\section*{Premises and conventions}

Two centres A and B carry $n_A$ and $n_B$ unpaired electrons. The index $\mu$ labels the orbitals $a_\mu$ of A, the index $\nu$ labels the orbitals $b_\nu$ of B, and $i,j$ label orbitals $\phi_i,\phi_j$ on either centre. Spins are measured in units of $\hbar$. The spin of the electron in orbital $i$ is $\mathbf s_i$, and the spins of the centres are $\mathbf S_A=\sum_\mu\mathbf s_\mu$ and $\mathbf S_B=\sum_\nu\mathbf s_\nu$. The exchange constant $J$ is defined by the effective Hamiltonian
\begin{equation}
H_{\mathrm{eff}}=\mathrm{const}-J\,\mathbf S_A\cdot\mathbf S_B .
\label{eq:def}
\end{equation}
In a state of total spin $S$, the product $2\,\mathbf S_A\cdot\mathbf S_B$ equals $S(S+1)-S_A(S_A+1)-S_B(S_B+1)$. Neighbouring levels are therefore separated by
\begin{equation}
E(S-1)-E(S)=JS .
\label{eq:ladder}
\end{equation}
A positive $J$ puts the largest total spin lowest and is called ferromagnetic. A negative $J$ puts the smallest total spin lowest and is called antiferromagnetic. For two spins $1/2$, $J$ is the singlet energy minus the triplet energy.

The derivation rests on three premises.

\begin{enumerate}
\item The nuclei are fixed, and there is no magnetic field and no spin--orbit coupling. All other electrons form frozen closed shells, which enter through a spin-independent one-electron operator $h$. The unpaired electrons occupy $n_A+n_B$ real, orthonormal, smooth orbitals that decay at least exponentially, and they repel each other with the energy $C/r_{12}$, where $C=e^2/(4\pi\varepsilon_0)$. In the lowest configuration each orbital holds one electron. Any two orbitals of the same centre share a region in which both are nonzero.

\item The model Hamiltonian is $H=H_0+H_x+H_t$. The part $H_0$ contains the orbital energies, all direct Coulomb repulsions and the exchange terms within each centre; it conserves the occupation of every orbital. The part $H_x$ contains the exchange terms between the centres. The part $H_t$ transfers an electron between $a_\mu$ and $b_\nu$ with the amplitude $t_{\mu\nu}=\langle a_\mu|h+v|b_\nu\rangle$, where $v$ is a spin-independent mean potential built from the densities of the occupied orbitals.

\item The centres are weakly coupled. The energy $U$ needed to move an electron from one centre to the other is positive and large compared with the transfer amplitudes and with $H_x$. The energy needed to lower the spin of a centre, called its Hund gap, is large compared with $H_x$ and with $t^2/U$. Accordingly $H_x$ is taken to first order and $H_t$ to second order.
\end{enumerate}

A pair $(\mu,\nu)$, with one orbital on each centre, is called a pathway. There are $n_An_B$ pathways.

\section*{Step 1: exchange as a spin operator}

Put one electron in $\phi_i$ and one in $\phi_j$. The complete wave function must be antisymmetric, so the antisymmetric singlet spin function goes with the upper sign, and the symmetric triplet spin functions go with the lower sign, in
\begin{equation}
\Psi_\pm=\frac{1}{\sqrt2}\left[\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)\pm\phi_j(\mathbf r_1)\phi_i(\mathbf r_2)\right].
\end{equation}
Take the expectation value of $h(1)+h(2)+C/r_{12}$. The cross terms of $h$ are multiplied by $\langle\phi_i|\phi_j\rangle=0$ and drop out. The cross terms of the repulsion remain, and
\begin{equation}
E_\pm=h_{ii}+h_{jj}+Q_{ij}\pm k_{ij}.
\label{eq:pair}
\end{equation}
Here $Q_{ij}$ is the direct repulsion between the densities $\phi_i^2$ and $\phi_j^2$. The exchange integral is
\begin{equation}
k_{ij}=C\iint\frac{\rho_{ij}(\mathbf r_1)\,\rho_{ij}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,
\qquad \rho_{ij}=\phi_i\phi_j ,
\label{eq:k}
\end{equation}
and $\rho_{ij}$ is called the overlap density.

The operator $P_{ij}$ that interchanges the two spins has the eigenvalue $+1$ in the triplet and $-1$ in the singlet. The product $\mathbf s_i\cdot\mathbf s_j$ has the eigenvalues $1/4$ and $-3/4$ in the same states. Hence
\begin{equation}
P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j ,
\label{eq:dirac}
\end{equation}
and the last term of Eq.~\eqref{eq:pair} is the operator $-k_{ij}P_{ij}$.

The same form holds for any number of singly occupied orbitals. By the Slater--Condon rules for orthonormal orbitals, a determinant has a diagonal exchange energy $-k_{ij}$ for each pair of parallel spins. With the orbitals kept in a fixed order, it is also connected by the element $-k_{ij}$ to the determinant in which an antiparallel pair $i,j$ has traded spins. These are the matrix elements of $-\sum_{i<j}k_{ij}P_{ij}$. The terms that join the two centres are
\begin{equation}
H_x=-\sum_{\mu,\nu}k_{\mu\nu}P_{\mu\nu}.
\label{eq:Hx}
\end{equation}

\section*{Step 2: the exchange integral cannot be negative}

The overlap density of two orthogonal orbitals integrates to zero, so unless it vanishes it takes both signs. To find the sign of Eq.~\eqref{eq:k}, treat $e\rho_{ij}$ as a charge density. Its potential $\Phi$ obeys Poisson's equation:
\begin{equation}
\Phi(\mathbf r)=\frac{e}{4\pi\varepsilon_0}\int\frac{\rho_{ij}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',
\qquad -\varepsilon_0\nabla^2\Phi=e\rho_{ij}.
\end{equation}
Equation~\eqref{eq:k} then reads $k_{ij}=\int e\rho_{ij}\Phi\,d^3r$. Substitute Poisson's equation and integrate by parts:
\begin{equation}
k_{ij}=-\varepsilon_0\int\Phi\,\nabla^2\Phi\,d^3r
=\varepsilon_0\int|\nabla\Phi|^2\,d^3r\;\ge\;0 .
\label{eq:positive}
\end{equation}
The surface term vanishes because, for a localised density, $\Phi\nabla\Phi$ falls at least as fast as $r^{-3}$ while the area of the bounding sphere grows as $r^2$.

Thus $k_{ij}$ is the self-repulsion of the overlap density, equal to twice the energy stored in its electric field. If $k_{ij}=0$, then $\nabla\Phi$ vanishes everywhere, and by Poisson's equation so does $\rho_{ij}$. Two orbitals that share any region of space therefore have $k_{ij}>0$, even though their overlap integral is zero.

\section*{Step 3: the local Hund states}

Within centre A the spin-dependent part of $H_0$ is $-\sum_{\mu<\mu'}k_{\mu\mu'}P_{\mu\mu'}$. By premise 1 and Eq.~\eqref{eq:positive}, every $k_{\mu\mu'}$ is positive. Since each $P_{\mu\mu'}$ has the eigenvalues $\pm1$, the energy is lowest for spin states in which all of them equal $+1$, that is, for states symmetric under every interchange.

The state with all spins up is symmetric and has $S_A=n_A/2$. The spin-lowering operator of the centre commutes with the interchanges, so all $n_A+1$ members of this multiplet are symmetric. There are no further symmetric states, because a symmetric state is fixed by its number of up spins, which has $n_A+1$ possible values. The same argument applies to B, and the ground multiplets have
\begin{equation}
S_A=\frac{n_A}{2},\qquad S_B=\frac{n_B}{2}.
\end{equation}
These are the local Hund states. Let $\Pi_A$ and $\Pi_B$ project on them, and let $\Pi=\Pi_A\Pi_B$. The space selected by $\Pi$ is the degenerate ground level of $H_0$. By premise 3, the coupling is found from degenerate perturbation theory in this space.

\section*{Step 4: projecting the individual spins}

A Hund state is unchanged by an interchange, so $P_{\mu\mu'}\Pi_A=\Pi_AP_{\mu\mu'}=\Pi_A$. An interchange also turns one spin operator into the other: $\mathbf s_{\mu'}=P_{\mu\mu'}\mathbf s_\mu P_{\mu\mu'}$. Combining the two relations gives
\begin{equation}
\Pi_A\mathbf s_{\mu'}\Pi_A
=\Pi_AP_{\mu\mu'}\,\mathbf s_\mu\,P_{\mu\mu'}\Pi_A
=\Pi_A\mathbf s_\mu\Pi_A .
\end{equation}
All $n_A$ projected spins are therefore the same operator. Their sum is $\Pi_A\mathbf S_A\Pi_A=\mathbf S_A\Pi_A$, since $\mathbf S_A$ commutes with $\Pi_A$. Each of them must be the fraction $1/n_A$ of this sum, and likewise on B:
\begin{equation}
\Pi_A\mathbf s_\mu\Pi_A=\frac{\mathbf S_A}{n_A}\,\Pi_A,
\qquad
\Pi_B\mathbf s_\nu\Pi_B=\frac{\mathbf S_B}{n_B}\,\Pi_B .
\label{eq:proj}
\end{equation}
Spin operators of A commute with those of B, so the two projections can be applied separately to the two factors of a scalar product:
\begin{equation}
\Pi\,(\mathbf s_\mu\cdot\mathbf s_\nu)\,\Pi=\frac{\mathbf S_A\cdot\mathbf S_B}{n_An_B}\,\Pi .
\label{eq:projdot}
\end{equation}
The right-hand side is the same for every pathway.

\section*{Step 5: electron transfer in second order}

Let $c^\dagger_{i\sigma}$ create, and $c_{i\sigma}$ remove, an electron of spin projection $\sigma$ in orbital $i$. The transfer term is
\begin{equation}
H_t=\sum_{\mu,\nu}t_{\mu\nu}\left(X_{\mu\nu}+X^\dagger_{\mu\nu}\right),
\qquad
X_{\mu\nu}=\sum_\sigma c^\dagger_{\nu\sigma}c_{\mu\sigma}.
\end{equation}
It changes the orbital occupations, so it has no first-order effect in the ground level.

Acting on a product of Hund states, $X_{\mu\nu}$ empties $a_\mu$ and fills $b_\nu$ with a closed pair, whose energy does not depend on the other spins. The remaining $n_A-1$ spins on A are still symmetric among themselves, and so are the remaining $n_B-1$ spins on B. The result, if it is not zero, is therefore an eigenstate of $H_0$. It lies above the ground level by an energy $U^{\rightarrow}_{\mu\nu}$ that does not depend on the relative orientation of the two centres. Transfer from B to A defines $U^{\leftarrow}_{\mu\nu}$ in the same way.

To restore single occupation, the second transfer must take an electron out of the filled orbital and put it into the empty one. Products of amplitudes from different pathways thus vanish, and the second-order operator is
\begin{equation}
H^{(2)}=-\sum_{\mu,\nu}t_{\mu\nu}^2\,\Pi
\left(\frac{X^\dagger_{\mu\nu}X_{\mu\nu}}{U^{\rightarrow}_{\mu\nu}}
+\frac{X_{\mu\nu}X^\dagger_{\mu\nu}}{U^{\leftarrow}_{\mu\nu}}\right)\Pi .
\end{equation}
The anticommutation rule $c_{\nu\sigma'}c^\dagger_{\nu\sigma}=\delta_{\sigma\sigma'}-c^\dagger_{\nu\sigma}c_{\nu\sigma'}$ gives
\begin{equation}
X^\dagger_{\mu\nu}X_{\mu\nu}
=\sum_\sigma c^\dagger_{\mu\sigma}c_{\mu\sigma}
-\sum_{\sigma,\sigma'}c^\dagger_{\mu\sigma'}c_{\mu\sigma}\,c^\dagger_{\nu\sigma}c_{\nu\sigma'} .
\end{equation}
For singly occupied orbitals the first sum equals 1 and the second interchanges the two spins, so the product is $1-P_{\mu\nu}$. Swapping $\mu$ and $\nu$ shows that $X_{\mu\nu}X^\dagger_{\mu\nu}$ has the same value. With $U_{\mu\nu}$ defined as the harmonic mean of the two transfer energies,
\begin{equation}
H^{(2)}=-\sum_{\mu,\nu}\frac{2t_{\mu\nu}^2}{U_{\mu\nu}}\,\Pi\,(1-P_{\mu\nu})\,\Pi,
\qquad
\frac{2}{U_{\mu\nu}}=\frac{1}{U^{\rightarrow}_{\mu\nu}}+\frac{1}{U^{\leftarrow}_{\mu\nu}} .
\label{eq:second}
\end{equation}
The factor $1-P_{\mu\nu}$ is 0 for a triplet pair and 2 for a singlet pair. Transfer therefore lowers the singlet and leaves the triplet where it is.

\section*{Step 6: the pathway sum}

Add the projection of Eq.~\eqref{eq:Hx} to Eq.~\eqref{eq:second}, and replace each $P_{\mu\nu}$ by means of Eq.~\eqref{eq:dirac}. Collecting the spin-independent terms in a constant leaves
\begin{equation}
H_{\mathrm{eff}}=\mathrm{const}-\sum_{\mu,\nu}J_{\mu\nu}\,\Pi\,(\mathbf s_\mu\cdot\mathbf s_\nu)\,\Pi ,
\end{equation}
where the constant of one pathway is
\begin{equation}
J_{\mu\nu}=2k_{\mu\nu}-\frac{4t_{\mu\nu}^2}{U_{\mu\nu}} .
\label{eq:path}
\end{equation}
By Eq.~\eqref{eq:projdot}, every term of the sum is proportional to $\mathbf S_A\cdot\mathbf S_B$. The effective Hamiltonian thus has the form of Eq.~\eqref{eq:def}, with
\begin{equation}
\boxed{\;J=\frac{1}{n_An_B}\sum_{\mu=1}^{n_A}\sum_{\nu=1}^{n_B}J_{\mu\nu}\;}
\label{eq:sum}
\end{equation}
This is the orbital-pathway sum, valid under premises 1 to 3. The constant $J$ is the arithmetic mean of the pathway constants, so it lies between the smallest and the largest of them. A pathway with $J_{\mu\nu}=0$ adds nothing to the sum but still counts in the denominator.

\section*{Step 7: the orthogonality rule}

The two terms of Eq.~\eqref{eq:path} compete: the first cannot be negative and the second cannot be positive. A pathway is antiferromagnetic when $t_{\mu\nu}^2>k_{\mu\nu}U_{\mu\nu}/2$. Orthogonality as such does not decide the matter, since all the orbitals of premise 1 are orthogonal and $t_{\mu\nu}$ is a matrix element of $h+v$, not an overlap integral.

Now suppose that a mirror plane passes through both centres, that the reflection $M$ leaves the nuclei and the closed shells unchanged, and that each orbital is even or odd under it. The orbital densities are then even, so $M$ commutes with both $h$ and $v$. Write $Ma_\mu=\chi_\mu a_\mu$ and $Mb_\nu=\chi_\nu b_\nu$, with parities $\chi=\pm1$. Because $M$ is unitary,
\begin{equation}
t_{\mu\nu}=\langle Ma_\mu|h+v|Mb_\nu\rangle=\chi_\mu\chi_\nu\,t_{\mu\nu}.
\end{equation}
For opposite parities this forces $t_{\mu\nu}=0$. The same argument with $h+v$ replaced by 1 makes the overlap integral vanish, and such a pair is called symmetry-orthogonal. The exchange integral is not removed: the overlap density is odd, but it appears twice in Eq.~\eqref{eq:k}, so the two sign changes cancel. Equations~\eqref{eq:path} and \eqref{eq:positive} then give the orthogonality rule,
\begin{equation}
\boxed{\;J_{\mu\nu}=2k_{\mu\nu}\ge0\quad\text{for a symmetry-orthogonal pair.}\;}
\label{eq:rule}
\end{equation}
If every pathway is symmetry-orthogonal and at least one has a nonzero overlap density, Eq.~\eqref{eq:sum} gives $J>0$, and the ground state has $S=S_A+S_B$.

For $n_A=n_B=1$ the rule needs no expansion in the coupling. Two electrons in orbitals $a$ and $b$ of opposite parity can form the even singlets $a^2$ and $b^2$, one odd singlet $ab$ and one odd triplet $ab$. The Hamiltonian, with all its repulsion integrals, conserves parity and spin, so neither odd multiplet has a partner to mix with. Within the two-orbital space their energies are those of Eq.~\eqref{eq:pair}, and they differ by $2k$.

\section*{Numerical illustration: a model Cu(II)--VO(II) complex}

\subsection*{Geometry and orbitals}

By formal electron count, Cu(II) is $3d^9$ and the vanadium of VO(II) is $3d^1$. Each centre has one unpaired electron, so Eq.~\eqref{eq:sum} has a single term. The geometry, orbitals and parameters below are assumed, and the results belong to this model.

Place Cu (centre A), V (centre B) and two bridging oxygen atoms at the corners of a square of side $L$. Cu lies at $(-L/\sqrt2,0,0)$, V at $(L/\sqrt2,0,0)$, and the bridges 1 and 2 at $(0,\pm L/\sqrt2,0)$, a distance $R=L\sqrt{2}$ apart. The vanadyl bond points along $z$. The plane $y=0$ is a mirror plane that contains both metals and interchanges the bridges.

Assign the unpaired electron of Cu to a $d_{xy}$ orbital, whose lobes point at the bridges and which is odd under the reflection. Assign that of V to a $d_{x^2-y^2}$ orbital, which is even. On the bridges take $p$ orbitals $p_1$ and $p_2$ directed along $\mathbf u_{1,2}=(1,\pm1,0)/\sqrt2$; they are mirror images of each other. Each lies along its Cu--O bond and across its V--O bond, so it mixes end-on with the copper orbital and side-on with the vanadium orbital. The odd and even combinations are
\begin{equation}
a=\eta_A\,d_{xy}+\lambda_A\,(p_1-p_2),
\qquad
b=\eta_B\,d_{x^2-y^2}+\lambda_B\,(p_1+p_2).
\end{equation}
They form a symmetry-orthogonal pair, so $J=2k$.

As a further premise, set products of functions centred on different atoms to zero. Normalisation then requires $\eta^2+2\lambda^2=1$ for each orbital, and the overlap density becomes
\begin{equation}
\rho=ab=\lambda_A\lambda_B\,(p_1^2-p_2^2).
\end{equation}
It has opposite signs on the two bridges and integrates to zero. Let $F$ be the self-repulsion of one cloud $p_i^2$, and $G$ the repulsion between $p_1^2$ and $p_2^2$. Inserting $\rho$ into Eq.~\eqref{eq:k} gives two terms $F$ and two terms $-G$:
\begin{equation}
k=2\lambda_A^2\lambda_B^2\,(F-G),
\qquad
J=4\lambda_A^2\lambda_B^2\,(F-G).
\label{eq:model}
\end{equation}

\subsection*{The two Coulomb integrals}

Take Gaussian $p$ orbitals of width $w$. With $\mathbf r$ measured from the atom and $\partial_i$ the derivative along $\mathbf u_i$,
\begin{equation}
p_i^2=\frac{(\mathbf u_i\cdot\mathbf r)^2}{w^2}\,g=(1+w^2\partial_i^2)\,g,
\qquad
g=\frac{e^{-r^2/2w^2}}{(2\pi w^2)^{3/2}} .
\end{equation}
The convolution of two clouds $g$ is a Gaussian of variance $2w^2$ along each axis. By Gauss's law applied to that Gaussian, two such clouds with centres a distance $r$ apart repel with the energy $Cf(r)$, where $f(r)=\operatorname{erf}(r/2w)/r$. Under the Coulomb integral, second derivatives of the clouds become second derivatives with respect to their separation. The repulsion between $p_i^2$ and $p_j^2$ is therefore
\begin{equation}
C\,(1+w^2\partial_i^2)(1+w^2\partial_j^2)\,f(r),
\label{eq:clouds}
\end{equation}
evaluated at the vector joining the two atoms.

For $F$, set $i=j$ and let $r\to0$ in the series
\begin{equation}
f(r)=\frac{1}{\sqrt\pi\,w}\left[1-\frac13\left(\frac{r}{2w}\right)^2+\frac1{10}\left(\frac{r}{2w}\right)^4-\dots\right].
\end{equation}
The operators $1$, $2w^2\partial_i^2$ and $w^4\partial_i^4$ each pick out one term:
\begin{equation}
F=\frac{C}{\sqrt\pi\,w}\left(1-\frac13+\frac{3}{20}\right)=\frac{49}{60}\,\frac{C}{\sqrt\pi\,w}.
\label{eq:F}
\end{equation}

For $G$, treat the two clouds as separate by replacing $f$ with $1/r$. The directions $\mathbf u_1$ and $\mathbf u_2$ are perpendicular, and each has a squared direction cosine of $1/2$ with the line joining the bridges. At $r=R$ this gives $\partial_i^2(1/r)=(3/2-1)/R^3$ and $\partial_1^2\partial_2^2(1/r)=(3-3\cdot5+3\cdot5\cdot7/4)/R^5$, so that
\begin{equation}
G=\frac{C}{R}\left(1+\frac{w^2}{R^2}+\frac{57}{4}\,\frac{w^4}{R^4}\right).
\label{eq:G}
\end{equation}

\subsection*{Values}

Assume a bond length $L=0.2$ nm, a width $w=0.04$ nm, and bridge amplitudes $\lambda_A=0.2$ and $\lambda_B=0.1$. The bridges are then 0.283 nm apart, and Eqs.~\eqref{eq:F} and \eqref{eq:G} give $F=16.59$ eV and $G=5.22$ eV. At these values, keeping the error function in Eq.~\eqref{eq:clouds} changes $G$ by less than one part in a thousand. Equation~\eqref{eq:model} yields
\begin{equation}
k=9.09\ \mathrm{meV},
\qquad
J=2k=18.2\ \mathrm{meV}.
\end{equation}
The triplet of the model lies below the singlet by this energy. In thermal equilibrium between the two levels its population is $3/[3+\exp(-J/k_{\mathrm B}T)]$, which is 0.858 at $T=300$ K, compared with $3/4$ for uncoupled spins.

To bring a second term into the pathway sum, keep $a$ and $b$ and give centre B of the model another unpaired electron, in an odd orbital $b'$ orthogonal to both. Now $n_B=2$ and $S_B=1$. The orbitals $a$ and $b'$ have the same parity, so transfer between them is allowed. For this pathway assume $k'=2$ meV, $t'=0.25$ eV and $U'=5$ eV, and assume an exchange integral $k_{bb'}=0.8$ eV between $b$ and $b'$. By Eq.~\eqref{eq:pair} the Hund gap is $2k_{bb'}$. The ratio $t'/U'$ is 0.050, and each of $2k$, $2k'$ and $4t'^2/U'$ is less than a twentieth of the Hund gap, in keeping with premise 3. Equations~\eqref{eq:path} and \eqref{eq:sum} give
\begin{equation}
J_{ab'}=-46\ \mathrm{meV},
\qquad
J=\tfrac12\left(2k+J_{ab'}\right)=-13.9\ \mathrm{meV}.
\end{equation}
The symmetry-orthogonal pathway still obeys Eq.~\eqref{eq:rule}, but the second pathway outweighs it. By Eq.~\eqref{eq:ladder}, the $S=1/2$ level now lies $3|J|/2=20.9$ meV below the $S=3/2$ level. The two pathways cancel at $|t'|=\sqrt{U'(k+k')/2}=0.167$ eV, and for smaller transfer amplitudes the coupling of the model is ferromagnetic.

The pathway sum of Step 6 is plotted for this model against $|t'|$, together with its two terms, at fixed $k=9.09$ meV, $k'=2$ meV and $U'=5$ eV. The symmetry-orthogonal pathway stays at $2k$, while $J_{ab'}$ falls quadratically and turns negative at $|t'|=0.071$ eV. Their mean $J$ runs midway between them and remains ferromagnetic up to $|t'|=0.167$ eV, where $J_{ab'}=-2k$.

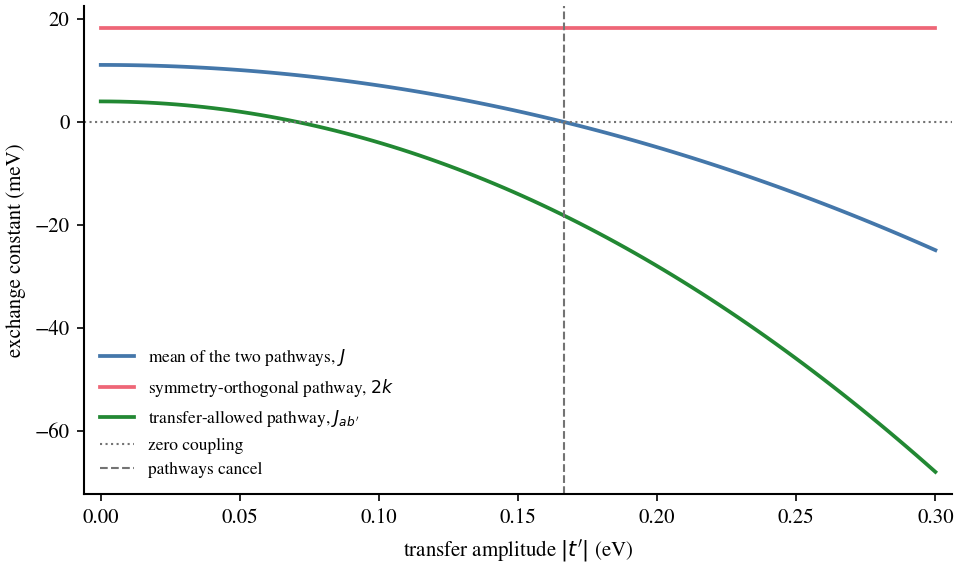

